\section{Response of oxide regrowth on thiolate-covered copper to changed conditions}

\subsection{Question and premises}

A copper surface leaves an etch step free of oxide and carries a complete thiolate layer. At time $t=0$ it enters air. The layer is lost site by site, and every exposed site oxidises. The reference case is a queue time of 3600 s. How does the mean oxide thickness respond, in sign and in size, when
\begin{itemize}
\item[(a)] the oxidation rate of exposed sites is doubled,
\item[(b)] the loss rate of the layer is doubled,
\item[(c)] the queue time is doubled,
\item[(d)] the loss rate is doubled and the oxidation rate is halved,
\item[(e)] a fraction 0.05 of the sites is bare from the start,
\item[(f)] the air and the copper are cooled from 298 K to 283 K,
\item[(g)] the oxide is stripped and the layer restored halfway through the queue time?
\end{itemize}
In each case everything that is not named keeps its reference value.

The model rests on three premises. First, each covered site is exposed independently at a constant rate $k$, and it is not covered again unless a restoring step is stated. Second, the oxide on an exposed site grows at a constant rate $r$, measured as thickness per time, from the moment of exposure. Third, oxide does not spread to covered sites. The mean thickness $h$ is taken over all sites, and a covered site counts as zero. The model system has an assumed mean lifetime of a covered site $1/k=$ 5000 s and an assumed growth rate $r=$ 0.001 nm/s. The numerical results below belong to this model.

\subsection{The mean thickness}

The probability that a site is exposed between $s$ and $s+ds$ is $k e^{-ks}\,ds$. At time $t>s$ such a site carries the thickness $r(t-s)$. The mean is therefore
\begin{equation}
h(t)=\int_0^t r(t-s)\,k e^{-ks}\,ds .
\label{eq:mean}
\end{equation}
Integration by parts gives
\begin{equation}
h(t)=r\Big[-(t-s)e^{-ks}\Big]_0^t-r\int_0^t e^{-ks}\,ds
=r\left[t-\frac{1-e^{-kt}}{k}\right].
\label{eq:h}
\end{equation}
Its time derivative is $r(1-e^{-kt})$, the growth rate of one exposed site times the exposed fraction.

With the dimensionless queue time $x=kt$, the result reads
\begin{equation}
h=r\,t\,F(x),\qquad F(x)=1-\frac{1-e^{-x}}{x}.
\label{eq:F}
\end{equation}
The product $rt$ is the thickness on a surface that was bare throughout. The factor $F$ is the exposed fraction averaged over the queue time. It has two integral forms,
\begin{equation}
F(x)=\int_0^1\left(1-e^{-xu}\right)du
= x\int_0^1(1-u)\,e^{-xu}\,du .
\label{eq:forms}
\end{equation}
The integrand of the first form increases with $x$, so $F$ increases. The integrand of the second form decreases with $x$ for $0<u<1$, so $F/x$ decreases. For any factor $q>1$ these two facts give
\begin{equation}
1<\frac{F(qx)}{F(x)}<q .
\label{eq:bounds}
\end{equation}
This inequality supplies most of the predictions below.

As $x\to0$, the second form gives $F/x\to1/2$. The growth thus starts as
\begin{equation}
h\simeq\tfrac12\,r k t^2 ,
\label{eq:early}
\end{equation}
and for every $t>0$ the full result lies below this parabola, because $F/x$ decreases from its initial value. One factor $t$ comes from the growing number of exposed sites and the other from the growing oxide on each of them.

For small changes the response is described by the logarithmic sensitivity to the loss rate,
\begin{equation}
S(x)=\frac{\partial\ln h}{\partial\ln k}
=\frac{xF'(x)}{F(x)}
=\frac{1-(1+x)e^{-x}}{x-1+e^{-x}} .
\label{eq:S}
\end{equation}
Since $F$ increases and $F/x$ decreases, $0<S<1$. The limits are $S\to1$ for $x\to0$ and $S\to0$ for $x\to\infty$. From Eq.~(\ref{eq:F}) the other two sensitivities follow as
\begin{equation}
\frac{\partial\ln h}{\partial\ln r}=1,\qquad
\frac{\partial\ln h}{\partial\ln t}=1+S .
\label{eq:sens}
\end{equation}
The order of influence for small relative changes is therefore fixed by the model: queue time first, oxidation rate second, loss rate third.

In the reference case $x=$ 0.720, $F=$ 0.287, and $h=$ 1.03 nm. The parabola of Eq.~(\ref{eq:early}) would give 1.30 nm. The sensitivity is $S=$ 0.787. To first order, a rise of $k$ by one percent raises $h$ by 0.787 percent, and a rise of $t$ by one percent raises it by 1.79 percent.

Below, $R$ denotes the changed mean thickness divided by the reference value.

\subsection{Changes of a rate or of the time}

\paragraph{(a) Oxidation rate doubled.}
\emph{Reasoning.} The loss of the layer does not depend on $r$. The same sites are exposed at the same moments, and each carries twice the oxide. The thickness must double at every queue time.

\emph{Calculation.} In Eq.~(\ref{eq:F}) $r$ is a prefactor, so $R=2$ and the thickness becomes 2.07 nm.

\paragraph{(b) Loss rate doubled.}
\emph{Reasoning.} Every site is exposed earlier on average, so the thickness rises. It cannot double. The faster loss also uses up the covered sites sooner, and a site that is already exposed gains nothing from a higher loss rate. The rise is strongest in relative terms at short queue times, where the thickness is proportional to $k$.

\emph{Calculation.} Equation~(\ref{eq:bounds}) with $q=2$ confirms $1<R<2$. The value is
\begin{equation}
R=\frac{F(2x)}{F(x)},
\label{eq:Rk}
\end{equation}
which is 1.64 in the reference case. The thickness becomes 1.69 nm. The power law $2^{S}$, with $S$ held at its reference value, would give 1.73. The lower full value shows that the mean of $S$ over $\ln k$ along the change is smaller than its starting value.

\paragraph{(c) Queue time doubled.}
\emph{Reasoning.} A surface with a constant exposed fraction would double its oxide. Here the exposed fraction grows, so the second half of the wait produces more oxide than the first, and $R>2$. The early parabola would give a factor of 4. Depletion of covered sites keeps the response below that factor.

\emph{Calculation.} Both the prefactor $t$ and the argument $x$ double:
\begin{equation}
R=\frac{2F(2x)}{F(x)},\qquad 2<R<4 .
\label{eq:Rt}
\end{equation}
The value is 3.27, and the thickness becomes 3.38 nm. The response is exactly twice that of case (b), because $k$ and $t$ enter $F$ through their product and $t$ enters once more as a prefactor.

\paragraph{(d) Loss rate doubled, oxidation rate halved.}
\emph{Reasoning.} The product $rk$ is unchanged, so the early parabola predicts no effect. The covered sites are used up sooner, however, so the exposure rate falls off faster relative to its initial value, and the thickness lies further below the common parabola. The thickness must fall, but by less than the factor of 2 that the halved oxidation rate would cause alone.

\emph{Calculation.} Dividing Eq.~(\ref{eq:Rk}) by 2 gives
\begin{equation}
R=\frac{F(2x)}{2F(x)},\qquad \tfrac12<R<1 .
\label{eq:trade}
\end{equation}
The value is 0.819. A thickness measured in the range of the parabola determines the product $rk$; the departure from the parabola is what separates the two rates.

The curve for doubled $k$ and halved $r$ separates only gradually from the reference curve and runs below it, and both fall away from their common parabola; the curves for $r$ or $k$ doubled alone likewise start together, and the one for doubled $r$ ends up higher. Plotted is the mean thickness $h$ against the queue time $t$, with the reference values $1/k=$ 5000 s and $r=$ 0.001 nm/s wherever a rate is not changed. The vertical line marks the reference queue time of 3600 s.

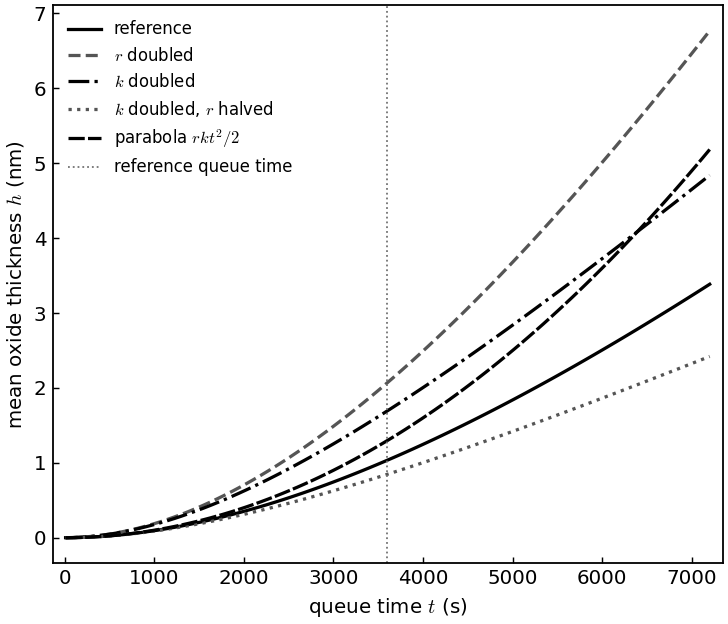

\subsection{Changes of the surface or of the temperature}

\paragraph{(e) A fraction bare from the start.}
\emph{Reasoning.} A bare site oxidises during the whole queue time and reaches the thickness $rt$. An initially covered site reaches the smaller mean $rtF$. Replacing covered sites by bare ones therefore raises the thickness. The relative rise is large when the layer protects well, since the reference thickness is then small.

\emph{Calculation.} With the bare fraction $\varphi$,
\begin{equation}
h_\varphi=rt\left[\varphi+(1-\varphi)F(x)\right],\qquad
R=1+\varphi\left[\frac1{F(x)}-1\right].
\label{eq:bare}
\end{equation}
Because $F<x/2$, the response obeys $R>1+\varphi(2/x-1)$, which is 1.09 here. The full value is 1.12. The relative rise of 12.4 percent compares with a bare fraction of 5 percent. As $x\to0$ the rise approaches $2\varphi/x$. The initial growth also changes its form: the bare sites contribute $\varphi rt$, linear in time, whereas the covered ones start quadratically.

\paragraph{(f) Cooling.}
\emph{Reasoning.} Let both rates follow the Arrhenius law with constant prefactors,
\begin{equation}
k\propto e^{-E_k/k_{\mathrm B}T},\qquad
r\propto e^{-E_r/k_{\mathrm B}T},
\label{eq:arr}
\end{equation}
with assumed activation energies $E_k=$ 0.8 eV and $E_r=$ 0.4 eV. The reference rates are those at 298 K. Cooling lowers both rates, and the thickness falls with each of them. The slower oxidation acts in full, as in case (a). The slower loss acts in part, as in case (b). The response must lie between the factor for $r$ alone and the product of both factors.

\emph{Calculation.} Let $a_k$ and $a_r$ be the ratios of the cold rates to the reference rates. Then
\begin{equation}
R=a_r\,\frac{F(a_kx)}{F(x)},\qquad a_r a_k<R<a_r .
\label{eq:cool}
\end{equation}
The bounds follow from Eq.~(\ref{eq:bounds}) applied to the step from $a_kx$ to $x$. The rates fall to $a_k=$ 0.192 and $a_r=$ 0.438 of their reference values, and the response is $R=$ 0.101. The thickness becomes 0.104 nm.

For small temperature changes, the chain rule gives an apparent activation energy at fixed queue time,
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln h}{\partial(1/k_{\mathrm B}T)}
=E_r+S(x)\,E_k .
\label{eq:Eapp}
\end{equation}
It is 1.03 eV in the reference case. It tends to $E_r+E_k$ for $x\to0$ and to $E_r$ for $x\to\infty$, so one surface yields different apparent energies at different queue times. If $E_{\mathrm{app}}$ is held constant over the whole cooling step, the estimate is $R=$ 0.119, larger than the full value. Cooling reduces $x$, and at the lower temperature $S$ has risen from 0.787 to 0.955.

\subsection{Restoring the layer halfway}

\paragraph{(g) One restoring step.}
\emph{Reasoning.} Suppose that a step of no duration at $t/2$ removes all oxide and leaves a complete layer with the same loss rate. The quantity to compare is now the total oxide formed in both halves. For a fixed copper content per oxide volume, it measures the copper lost. Without the step, the second half begins with many sites already exposed. With it, the second half repeats the first. The total must therefore fall.

\emph{Calculation.} Each half contributes $r(t/2)F(x/2)$, and the sum divided by the reference value is
\begin{equation}
R=\frac{F(x/2)}{F(x)},\qquad \tfrac12<R<1 .
\label{eq:renew}
\end{equation}
The value is 0.558. The total oxide formed is 0.577 nm, of which half is present at the end.

The same argument for $N$ equal intervals, with a restoring step between neighbours, gives the total $rtF(x/N)$. By Eq.~(\ref{eq:bounds}) it decreases with $N$ but stays above $1/N$ of the uninterrupted value. For $N\to\infty$ it approaches $rkt^2/(2N)$.

\subsection{The permitted queue time}

The responses can be turned around. Let the reference thickness be an upper limit, and ask how far the queue time must be shortened when one rate doubles.

\emph{Reasoning.} A doubled oxidation rate has the stronger effect on thickness, so it should cost more time. Since the thickness grows faster than linearly in time, a reduction of the time by less than a factor of 2 suffices in both cases.

\emph{Calculation.} At fixed $h$ the sensitivities of Eqs.~(\ref{eq:S}) and (\ref{eq:sens}) give
\begin{equation}
\frac{d\ln t}{d\ln k}=-\frac{S}{1+S},\qquad
\frac{d\ln t}{d\ln r}=-\frac{1}{1+S}.
\label{eq:time}
\end{equation}
For a doubling, let $\sigma$ be the new permitted time divided by the old one. The conditions are
\begin{equation}
\sigma_kF(2x\sigma_k)=F(x),\qquad
2\sigma_rF(x\sigma_r)=F(x).
\label{eq:sigma}
\end{equation}
Inserting $\sigma=1/\sqrt2$ shows, through Eq.~(\ref{eq:bounds}), that the left side of the first condition is then too small and that of the second too large. Both left sides increase with $\sigma$. Hence
\begin{equation}
\tfrac12<\sigma_r<\tfrac1{\sqrt2}<\sigma_k<1 .
\label{eq:order}
\end{equation}
The roots are $\sigma_k=$ 0.744 and $\sigma_r=$ 0.683. The permitted queue time drops from 3600 s to 2680 s for the doubled loss rate and to 2460 s for the doubled oxidation rate.

\subsection{Summary of the responses}

\begin{center}
\begin{tabular}{lll}
\hline
Change & Predicted range of $R$ & Calculated $R$\\
\hline
(a) $r$ doubled & $R=2$ & 2\\
(b) $k$ doubled & $1<R<2$ & 1.64\\
(c) $t$ doubled & $2<R<4$ & 3.27\\
(d) $k$ doubled, $r$ halved & $1/2<R<1$ & 0.819\\
(e) bare fraction 0.05 & $R>$ 1.09 & 1.12\\
(f) cooling to 283 K & 0.0840 $<R<$ 0.438 & 0.101\\
(g) layer restored at $t/2$ & $1/2<R<1$ & 0.558\\
\hline
\end{tabular}
\end{center}

In row (g) $R$ refers to the total oxide formed; in all other rows it refers to the oxide present at the end of the queue time.